Why do contacts divide the lateral figure of merit V²/R_sp by two factors?

QUESTION

I am working through off-state breakdown in lateral GaN transistors. If I ignore the contacts, the figure of merit is V²/R_sp = q μ n_s E², where E is the mean blocking field. With contacts included, I am told that it becomes

V²/R_sp = q μ n_s E² / [(1 + 2L_c E/V)(1 + 2R_c E/(R_sh V))].

Why are there two separate factors for the same pair of contacts? Could someone derive this in two different ways and say what each one assumes?

My example is a model p-GaN gate transistor that has to block 100 V. I assume a mean blocking field of 40 V/µm, an electron sheet density of 8 × 10¹² cm⁻², a mobility of 1800 cm²/(V s), a contact length of 1.5 µm and a contact resistance of 0.4 Ω mm.

ANSWER

A contact costs you twice: it takes up area and it adds resistance. The specific on-resistance is the product of resistance and area, so each cost brings its own factor.

Conventions

• V is the blocking voltage, and L is the gap between the facing edges of the source and drain contacts. The gate lies inside this gap.
• E = V/L is the magnitude of the blocking field averaged over the whole gap.
• W is the device width, perpendicular to the current.
• q is the elementary charge, n_s the on-state electron density per area and μ the mobility. The sheet resistance is R_sh = 1/(q μ n_s), taken as uniform over L, including the part under the gate.
• R_c is the resistance of one contact times W, so its unit is Ω mm.
• L_c is the length counted for one contact. If two mirror-image cells share a contact stripe, L_c is half the stripe, and R_c belongs to that half.
• R_sp = R_on A, with R_on the on-resistance at small drain voltage and A = W(L + 2L_c) the area of the cell.

Two dimensionless numbers keep the algebra short:

a = 2L_c/L = 2L_c E/V
b = 2R_c/(R_sh L) = 2R_c E/(R_sh V)

Here a is the length of both contacts over the gap length, and b is the resistance of both contacts over the resistance of the sheet in the gap.

DERIVATION 1: follow the current

Turn the device on and let a steady current I flow. Charge conservation in one dimension makes the current per width, K = I/W, the same at every position.

In the sheet, K = q μ n_s g, where g is the magnitude of the small on-state field. Hence g = R_sh K, and the voltage across the gap is

∫₀ᴸ g dx = R_sh L K.

Each contact adds a drop R_c K. The total voltage is therefore (R_sh L + 2R_c) K, and dividing by I = W K gives

R_on = (R_sh L + 2R_c)/W.

Multiply by the area. The width cancels:

R_sp = (R_sh L + 2R_c)(L + 2L_c).

Take R_sh L out of the first bracket and L out of the second:

R_sp = R_sh L² (1 + b)(1 + a).

The off-state requirement fixes the gap, L = V/E. So

V²/R_sp = (V²/L²) / [R_sh (1 + a)(1 + b)] = q μ n_s E² / [(1 + a)(1 + b)].

With a and b written out, this is the stated result.

DERIVATION 2: find the least Joule power

This route never adds resistances in series and never imposes a common current. It starts from energy.

Apply a small on-state voltage U. Let the sheet have any trial field g(x), and let the source and drain contacts have any trial drops u_s and u_d. The one constraint is the total voltage:

∫₀ᴸ g dx + u_s + u_d = U.

The Joule power of such a trial state is

P = W [ (1/R_sh) ∫₀ᴸ g² dx + u_s²/R_c + u_d²/R_c ].

Dirichlet's principle applies to a network of constant, positive, linear conductances with fixed terminal voltages: the actual state has the least Joule power, and that minimum equals U²/R_on.

To find the minimum, write each term of the constraint as a product:

U = ∫₀ᴸ (g/√R_sh) √R_sh dx + (u_s/√R_c) √R_c + (u_d/√R_c) √R_c.

The Cauchy–Schwarz inequality then gives

U² ≤ (P/W)(R_sh L + 2R_c).

Equality holds when g/R_sh, u_s/R_c and u_d/R_c all have the same constant value. The constraint can be met with such a choice, so the bound is reached:

P_min = W U²/(R_sh L + 2R_c) = [W U²/(R_sh L)] · 1/(1 + b).

The first factor is the power of the bare sheet at the same voltage. Contact resistance reduces it by 1/(1 + b).

Now spread this power over the cell area A = W L (1 + a):

P_min/A = [U²/(R_sh L²)] · 1/[(1 + a)(1 + b)].

Since P_min = U²/R_on, the left side is also U²/R_sp. Multiply both sides by V²/U² and use V/L = E:

V²/R_sp = q μ n_s E² / [(1 + a)(1 + b)].

This also gives the figure of merit a meaning. It is the power per area that the on-state resistor would dissipate if its linear law were extended to the voltage V. It is not the dissipation of the blocking device.

YOUR EXAMPLE

These numbers belong to the model with your assumed parameters.

Sheet resistance: R_sh = 433 Ω per square
Gap: L = 2.50 µm
Length ratio: a = 1.20
Resistance ratio: b = 0.738
Without contacts: q μ n_s E² = 3.69 × 10⁸ W/cm²
With contacts: V²/R_sp = 9.65 × 10⁷ W/cm²
Specific on-resistance: R_sp = 0.0104 Ω mm²

Because a is above 1, the contacts occupy more than half of the cell area. Because b is below 1, they supply less than half of the resistance.

WHAT A HIGHER MEAN FIELD BUYS

Keep V, L_c, R_c and R_sh fixed and write M = V²/R_sp. Both a and b are proportional to E, so

d ln M/d ln E = 2 − a/(1 + a) − b/(1 + b) = 1/(1 + a) + 1/(1 + b).

Without contacts the exponent is 2. In your example it is 1.03. Doubling E multiplies M by 1.82 instead of 4.

The exponent is positive, so M rises with E. As E grows without bound, L goes to zero and M approaches

V²/(4 R_c L_c),

which is 4.17 × 10⁸ W/cm² here. This ceiling contains neither μ nor n_s: it is set by the contacts and the blocking voltage.

Without contacts the figure of merit keeps climbing as E², while with contacts it bends over and approaches the ceiling V²/(4 R_c L_c) from below. Both are plotted against the mean field E, with V = 100 V, L_c = 1.5 µm, R_c = 0.4 Ω mm and R_sh = 433 Ω per square held fixed.

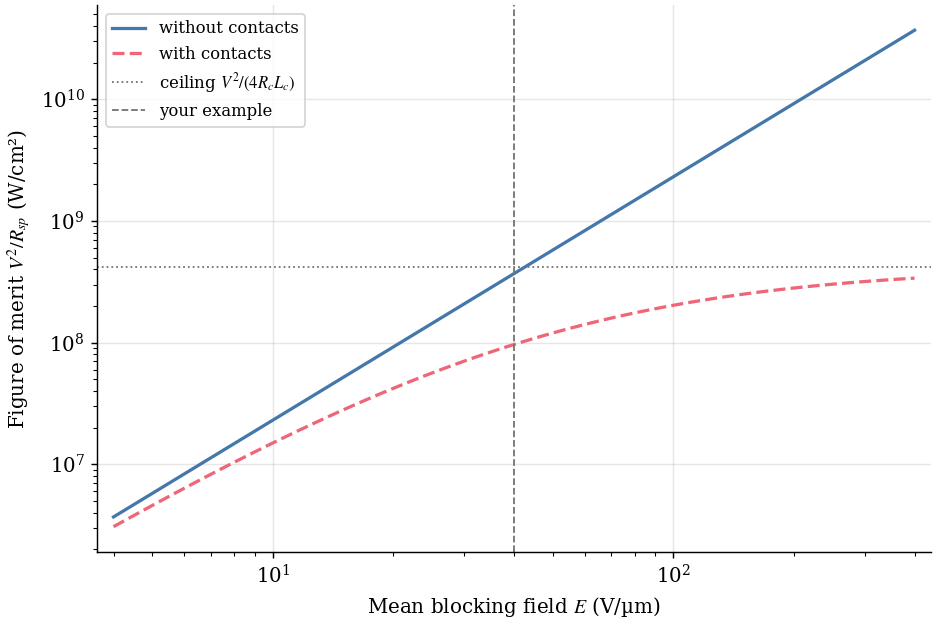

The same expression is the leading behaviour at low V when E is held fixed. It applies when V is far below both 2L_c E = 120 V and 2R_c E/R_sh = 73.8 V. Your device lies between these two voltages, so neither the contact limit nor the contact-free formula describes it, and you need both factors in full.

WHAT EACH ROUTE ASSUMES

Both routes assume:

• One-dimensional current flow, a uniform R_sh and the same R_c at both contacts.
• A cell area made up of the gap and the two contact lengths. Pads and isolation are not counted.
• An R_c that belongs to the chosen L_c. If you change the contact length, insert the R_c of the new contact.
• A known mean field E. The blocking field need not be uniform, because the derivations use its average alone. If its peak may not exceed E_max, then E ≤ E_max, with equality for a flat profile. Field shaping enters the formula through this average.

Derivation 1 also assumes a steady, conserved current and Ohm's law in the sheet and at the contacts. It needs no statement about energy.

Derivation 2 also assumes the conditions of Dirichlet's principle: constant, positive, linear conductances and fixed terminal voltages. It does not put in a common current. That comes out of the equality condition, because g/R_sh, u_s/R_c and u_d/R_c are the currents per width in the sheet and the two contacts.